# Cutting depth at which a grit's crack reaches a fixed multiple of the groove depth

Dear colleague,

A grit pressed deeper into a brittle wafer makes both a deeper groove and a longer crack, and the crack grows faster than the groove. The cutting depth at which the crack reaches a fixed multiple of the groove depth follows from this difference. I derive that threshold here, together with a form that you can evaluate from a single measured groove.

## Premises and conventions

The length $d$ is the depth of one grit's tip below the original surface, measured under load. It is the engagement of a single grit, not the infeed of the wheel. The crack is a half-penny: a half-disc of radius $c$, perpendicular to the surface and centred on the original surface at the grit. Its deepest point therefore lies at depth $c$.

1. **Load.** The hardness $H$ is the normal load divided by the projected contact area. The grit has the same shape at every depth, so this area is $A d^2$ with a dimensionless constant $A$. The peak normal load is
$$P = A H d^2 .$$

2. **Crack driving force.** One stress intensity factor describes the crack front,
$$K = \frac{X P}{c^{3/2}},$$
with a dimensionless $X$ that depends on neither $P$ nor $c$. I take this law to hold at all crack lengths used below, including the threshold length.

3. **Growth and arrest.** The crack grows while $K$ exceeds the toughness $K_c$ and stops when $K=K_c$. A starter flaw smaller than the arrest radius is present, and it is large enough for the law in premise 2 to apply.

4. **Criterion.** Cutting is called brittle when $c > m d$, with a fixed number $m$.

5. **Material dependence of $X$.** With Young's modulus $E$,
$$X = x\sqrt{E/H},$$
where the dimensionless $x$ is fixed for a given grit shape and manner of loading. This premise enters after the general threshold has been found.

## From load to crack length

At fixed load, the derivative of the driving force is
$$\frac{dK}{dc} = -\frac{3}{2}\,\frac{K}{c} < 0 .$$
A starter flaw below the arrest radius has $K>K_c$ and grows. Its driving force falls as it grows, so it stops at the one radius where $K=K_c$:
$$\frac{XP}{c^{3/2}} = K_c
\quad\Longrightarrow\quad
c = \left(\frac{XP}{K_c}\right)^{2/3}.$$

Inserting the load from premise 1 gives the crack radius as a function of cutting depth:
$$c = \left(\frac{XAH}{K_c}\right)^{2/3} d^{4/3}.$$

The exponent $4/3$ exceeds 1, which is why a threshold exists. Dividing by $d$ shows it directly:
$$\frac{c}{d} = \left(\frac{XAH}{K_c}\right)^{2/3} d^{1/3}.$$
This ratio rises steadily from zero as $d$ increases, so it passes through the value $m$ once.

## The threshold

Call the crossing depth $d_c$. Setting $c/d=m$ gives
$$\left(\frac{XAH}{K_c}\right)^{2/3} d_c^{1/3} = m .$$
Cubing both sides,
$$\left(\frac{XAH}{K_c}\right)^{2} d_c = m^3 ,$$
and therefore
$$d_c = m^3\left(\frac{K_c}{XAH}\right)^2 .$$

The units agree: $K_c$ is a pressure times the square root of a length, so $K_c/H$ is the square root of a length, and its square is a length.

Written in terms of $d_c$, the crack law becomes
$$\frac{c}{md} = \left(\frac{d}{d_c}\right)^{1/3},
\qquad
c = m d_c\left(\frac{d}{d_c}\right)^{4/3}.$$
The first relation settles the direction of the criterion. For $d>d_c$ the crack exceeds $md$ and cutting is brittle; for $d<d_c$ it does not.

The normal load on the grit at the threshold is
$$P_c = AHd_c^2 = \frac{m^6K_c^4}{X^4A^3H^3}.$$

## Putting in the elastic modulus

Premise 5 gives $X^2=x^2E/H$. The denominator of the threshold then becomes
$$X^2A^2H^2 = x^2\,\frac{E}{H}\,A^2H^2 = x^2A^2EH ,$$
so that
$$\boxed{\,d_c = \frac{m^3K_c^2}{x^2A^2EH}\,}$$

One of the two powers of $H$ has cancelled. At fixed $X$, the threshold varies as $H^{-2}$. With premise 5, a harder solid of the same $E$ also has a smaller $X$ for the same $x$, and the dependence weakens to $H^{-1}$.

For small independent changes of the parameters,
$$\frac{\delta d_c}{d_c}
= 3\frac{\delta m}{m}+2\frac{\delta K_c}{K_c}
-2\frac{\delta x}{x}-2\frac{\delta A}{A}
-\frac{\delta E}{E}-\frac{\delta H}{H}.$$
The largest coefficient belongs to $m$, the number that defines what we call brittle. For the same $m$, grit shape and manner of loading, the thresholds of two materials are in the ratio of their values of $K_c^2/(EH)$.

## The same result in terms of fracture energy

Let $G_c$ be the energy needed per unit area of crack, counting the area of the crack plane once. For an isotropic, linearly elastic solid with Poisson's ratio $\nu$, an opening crack under plane strain at its front obeys
$$K_c^2 = \frac{E\,G_c}{1-\nu^2}.$$
Substitution in the boxed result gives
$$d_c = \frac{m^3G_c}{(1-\nu^2)\,x^2A^2H}.$$

The modulus has dropped out. If $G_c$, $\nu$ and $H$ are held fixed, a stiffer solid has the same threshold: its toughness $K_c$ rises with $\sqrt E$, and so does the coefficient $X$ that drives the crack. If $K_c$ is held fixed instead, the threshold falls as $1/E$. The two statements agree because they hold different quantities constant.

## What one groove tells you

Suppose that you cut one groove with known peak load $P_t$, depth under load $d_t$ and crack radius $c_t$. Let the wafer material, grit shape and manner of loading be those of the process you want to predict, so that $A$, $X$, $H$ and $K_c$ are the same. The arrest condition and the load law give
$$\frac{K_c}{X}=\frac{P_t}{c_t^{3/2}},
\qquad
AH=\frac{P_t}{d_t^2}.$$
Inserting both in the general threshold,
$$d_c = m^3\left(\frac{P_t}{c_t^{3/2}}\,\frac{d_t^2}{P_t}\right)^2
= \frac{m^3d_t^4}{c_t^3}.$$

The load cancels, and $E$, $H$, $K_c$, $x$ and $A$ are not needed separately. If the test groove happens to have $c_t=md_t$, the formula returns $d_c=d_t$, as it must.

The relative error of this estimate is four times that of $d_t$ minus three times that of $c_t$, to first order. The groove depth thus carries the larger weight.

## Illustration: a model wafer for 4H silicon carbide

I use a uniform model wafer in place of 4H silicon carbide. All its material constants are assumed, and the resulting lengths and loads belong to the model.

**Grit.** Take a cone with an assumed half-angle $\psi$ = 70°, measured from its axis. At depth $d$ its contact radius is $d\tan\psi$. While it slides, let its front half carry the load. The projected contact is then a half-disc, and
$$A=\frac{\pi}{2}\tan^2\psi .$$
This gives $A$ = 11.9.

**Material and crack parameters.** The assumed values are:

| Quantity | Assumed value |
|---|---|
| Young's modulus $E$ | 450 GPa |
| Hardness $H$ | 30 GPa |
| Toughness $K_c$ | 2 MPa m$^{1/2}$ |
| Crack coefficient $x$ | 0.02 |
| Brittle criterion $m$ | 3 |

The chosen $m$ is larger than $\tan\psi$ = 2.75. At the threshold, the surface trace of the crack therefore extends beyond the edge of the contact.

**Threshold.** Premise 5 gives $X$ = 0.0775. The boxed formula then yields

$d_c$ = 142 nm.

The crack radius at this depth is $md_c$ = 427 nm, and the normal load on the grit is $P_c$ = 7.20 mN.

The crack radius $c$ is compared with the brittle limit $md$ as the cutting depth $d$ varies, with $m$ = 3 and the grit and material constants held at the values assumed above. The two curves cross at $d_c$ = 142 nm. At smaller depths the crack stays below the limit, and at larger depths it exceeds the limit by a growing margin.

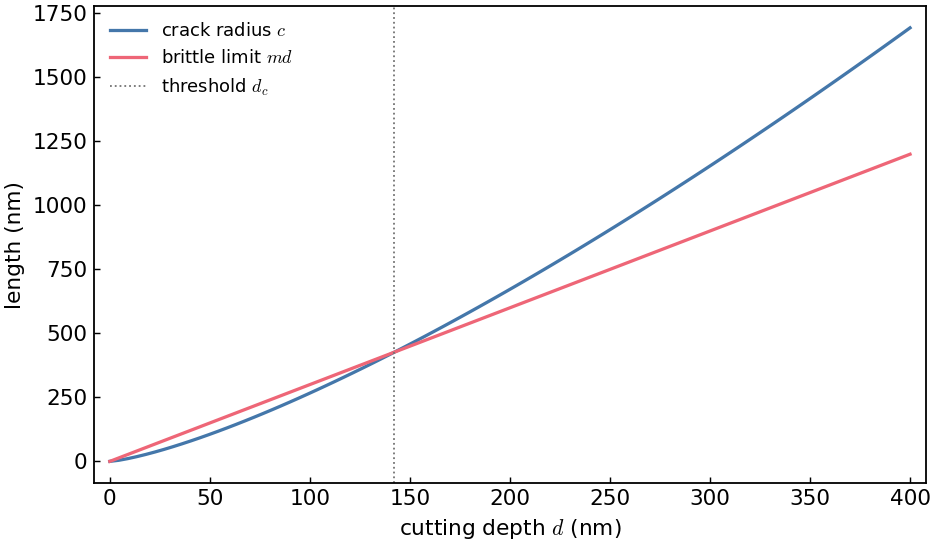

**A deeper cut.** Let one grit reach a given depth $d$ = 200 nm. This lies above the threshold, so the model calls the cut brittle. The crack law gives
$$c = m d_c\left(\frac{d}{d_c}\right)^{4/3},$$
which is 672 nm below the original surface. The groove floor is already at depth $d$, so the crack continues for $c-d$ = 472 nm below it. A later thinning step must remove at least this further thickness, measured from the groove floor, to take out the whole crack.